# When the sublattices are not inversion partners

**Student:** Take a CuMnAs cell with write-current paths along $x$ and $y$, and suppose inversion exchanges its magnetic sublattices A and B. Why should a current polarise them oppositely?

**Lecturer:** Let their moments point along $\boldsymbol\ell$ and $-\boldsymbol\ell$, with $\boldsymbol\ell$ the unit Néel vector. Write the induced spin densities, in units of $\hbar/2$, as $\delta\mathbf S_{A,B}=\chi_{A,B}(\boldsymbol\ell)\,\mathbf E$. Inversion reverses the electric field $\mathbf E$ and swaps the sites without turning their spins, so it reverses $\boldsymbol\ell$. If it leaves the rest of the Hamiltonian unchanged,

$$\chi_A(\boldsymbol\ell)=-\chi_B(-\boldsymbol\ell).$$

The parts even in $\boldsymbol\ell$ then obey $\chi_A^{\rm e}=-\chi_B^{\rm e}$. They give no net spin and, for equal exchange couplings, a staggered field.

**Student:** Your assumption enters at that "if". Put A and B at different potential energies, $+\Delta$ and $-\Delta$, and inversion changes the Hamiltonian.

**Lecturer:** It reverses $\Delta$, so $\chi_A^{\rm e}(\Delta)=-\chi_B^{\rm e}(-\Delta)$. The net response is therefore odd in $\Delta$ and the staggered response even. The first correction allowed is a net spin linear in $\Delta$.

**Student:** Allowed, but its coefficient could vanish.

**Lecturer:** To find it, model the cell as a stack of independent sheets, each with

$$H=\frac{\hbar^2k^2}{2m}+t\rho_x+\rho_z(\Delta+\mathbf b\cdot\boldsymbol\sigma),\qquad \mathbf b=J\boldsymbol\ell+\alpha\,\hat{\mathbf z}\times\mathbf k .$$

The Pauli matrices $\boldsymbol\sigma$ act on spin and $\rho_x,\rho_z$ on the sublattice, with $\rho_z=+1$ on A. Here $m$ is the band mass, $t$ the hopping, $J>0$ the exchange and $\alpha$ the spin-orbit coupling; $\mathbf k$ and $\boldsymbol\ell$ lie in the $xy$ plane. Inversion is $\rho_x$ combined with $\mathbf k\to-\mathbf k$.

The spin along $\hat{\mathbf b}=\mathbf b/b$ is conserved, with values $s=\pm1$. The remaining two-by-two problem has energies $\hbar^2k^2/2m\pm W_s$, where $W_s=\sqrt{t^2+(b+s\Delta)^2}$. In the lower bands $\langle\rho_z\rangle=-(\Delta+sb)/W_s$, so

$$\langle\boldsymbol\sigma\rangle=s\,\hat{\mathbf b},\qquad \langle\rho_z\boldsymbol\sigma\rangle=-\frac{b+s\Delta}{W_s}\,\hat{\mathbf b}.$$

Summed over occupied states, these give the net density $\mathbf S=\mathbf S_A+\mathbf S_B$ and the staggered density $\mathbf N=\mathbf S_A-\mathbf S_B$.

**Student:** Those are equilibrium states. Where is the current?

**Lecturer:** Take zero temperature, both lower bands occupied and the upper ones empty. Use the Boltzmann equation with one relaxation time $\tau$, taking the band splittings large compared with $\hbar/\tau$. For electron charge $-e$, each occupation $f_s$ shifts by $\mathbf k_d=-e\tau\mathbf E/\hbar$. For a band expectation value $O_s$, integration by parts gives the induced density

$$\delta O=-\sum_s\int\!\frac{d^2k}{(2\pi)^2}\,O_s\,\mathbf k_d\cdot\nabla_k f_s=\sum_s\int\!\frac{d^2k}{(2\pi)^2}\,f_s\,\mathbf k_d\cdot\nabla_k O_s .$$

Work to first order in $\alpha k_F/J$, with $k_F$ the Fermi wave number. Then

$$\mathbf k_d\cdot\nabla_k\hat{\mathbf b}=\frac{\alpha}{J}(\hat{\mathbf z}\times\mathbf k_d)_\perp\equiv\boldsymbol\theta ,$$

where $\perp$ marks the part perpendicular to $\boldsymbol\ell$, which exerts the torque. Both expectation values lie along $\hat{\mathbf b}$, so both tilt with it:

$$\delta\mathbf S_\perp=S_0\boldsymbol\theta,\qquad \delta\mathbf N_\perp=N_0\boldsymbol\theta .$$

Here $S_0\boldsymbol\ell$ and $N_0\boldsymbol\ell$ are the equilibrium densities at $\alpha=0$. Both responses are even in $\boldsymbol\ell$.

**Student:** Then a net response needs a net equilibrium spin, and your local moments cancel.

**Lecturer:** The conduction spins do not, because the offset splits the lower bands. With $b=J$, chemical potential $\mu$ and $D=m/2\pi\hbar^2$, their densities are $n_s=D(\mu+W_s)$. Hence

$$S_0=D(W_+-W_-),\qquad N_0=-\sum_s n_s\frac{J+s\Delta}{W_s}.$$

Fix the total density $n=2D\varepsilon_F$, which defines $\varepsilon_F=\hbar^2k_F^2/2m$, and put $W=\sqrt{t^2+J^2}$. For $|\Delta|\ll\varepsilon_F,W$ we have $W_s\simeq W+sJ\Delta/W$, so $S_0\simeq2DJ\Delta/W$ and $N_0\simeq-2D\varepsilon_FJ/W$. The ratio of net to staggered response is

$$\boxed{\eta=\frac{S_0}{N_0}=-\frac{\Delta}{\varepsilon_F}+O(\Delta^3).}$$

Hopping and exchange cancel at this order.

**Student:** How large is that in the cell?

**Lecturer:** Assume $m=$ 1 times the free-electron mass, $J=$ 0.6 eV, $t=$ 0.8 eV, $\varepsilon_F=$ 0.5 eV, $\alpha=$ 0.01 eV nm, $\tau=$ 100 fs and $\Delta=$ 50 meV. The results belong to this model, not to the material. The expansion parameter $\alpha k_F/J$ is 0.060, and the splitting $W_+-W_-$ is 9.1 times $\hbar/\tau$.

The first-order ratio is -0.1000, against -0.0998 from the unexpanded $S_0$ and $N_0$. The staggered response changes by 0.080 per cent.

Compare the first-order ratio $-\Delta/\varepsilon_F$ with the unexpanded $S_0/N_0$ as the offset grows at fixed $\varepsilon_F=$ 0.5 eV, for our $t=$ 0.8 eV and $J=$ 0.6 eV and also with $t$ halved or $J$ doubled. All the curves leave the origin with the same slope, and at our offset of 50 meV they are indistinguishable. Hopping and exchange matter only when $\Delta$ is a sizeable fraction of $\varepsilon_F$, where the first-order result overestimates $|\eta|$.

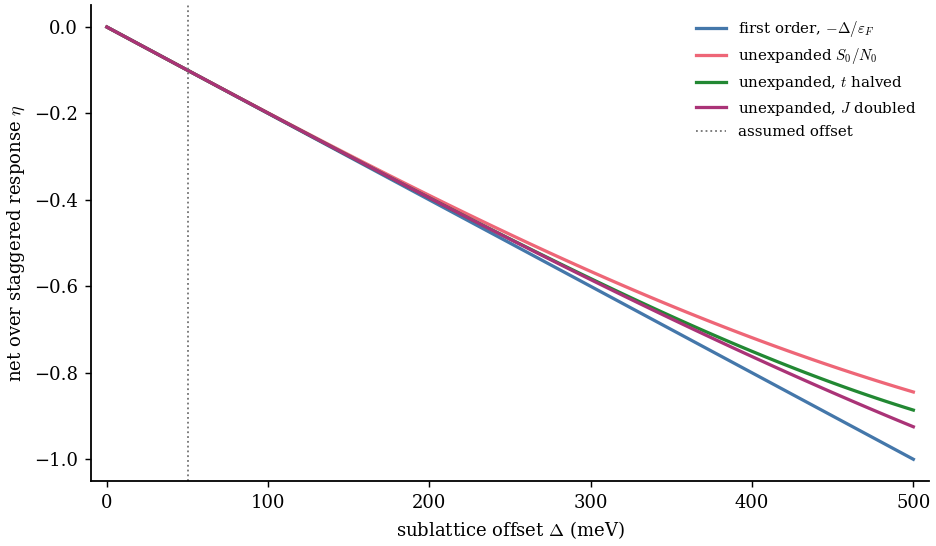

**Student:** The moments respond to fields, though, and you have given me spin densities.

**Lecturer:** The exchange energy per area is $J\boldsymbol\ell\cdot(\mathbf S_A-\mathbf S_B)$. With a magnetic moment $M$ per area on each sublattice, the transverse fields are $\mathbf B_{A,B}=-J\,\delta\mathbf S_{A,B\perp}/M$, or

$$\mathbf B_{A,B}=(\eta\pm1)\,\mathbf B_{\rm st},\qquad \mathbf B_{\rm st}=-\frac{JN_0}{2M}\boldsymbol\theta ,$$

with the upper sign for A. For sheet spacing $d$, the current density is $\mathbf j=-en\hbar\mathbf k_d/md$. Assume $d=$ 0.6 nm and $M=$ 25 Bohr magnetons per nm². A write current density of 10⁷ A/cm² along $\boldsymbol\ell$ then gives a staggered field of 6.7 mT and a uniform field of 0.67 mT. Sublattice A feels 6.0 mT, and B feels 7.4 mT in the opposite direction.

**Student:** Does that imbalance favour one write path, or rotate the axes they select?

**Lecturer:** Neither, at this order. Both fields are proportional to $\boldsymbol\theta$, whose magnitude is $\alpha k_d|\cos\varphi|/J$, with $\varphi$ the angle between $\boldsymbol\ell$ and the current. Their torque still vanishes for $\boldsymbol\ell$ along $y$ under an $x$ current, and for $\boldsymbol\ell$ along $x$ under a $y$ current. On either path the offset adds a uniform field about a tenth as large as the staggered one.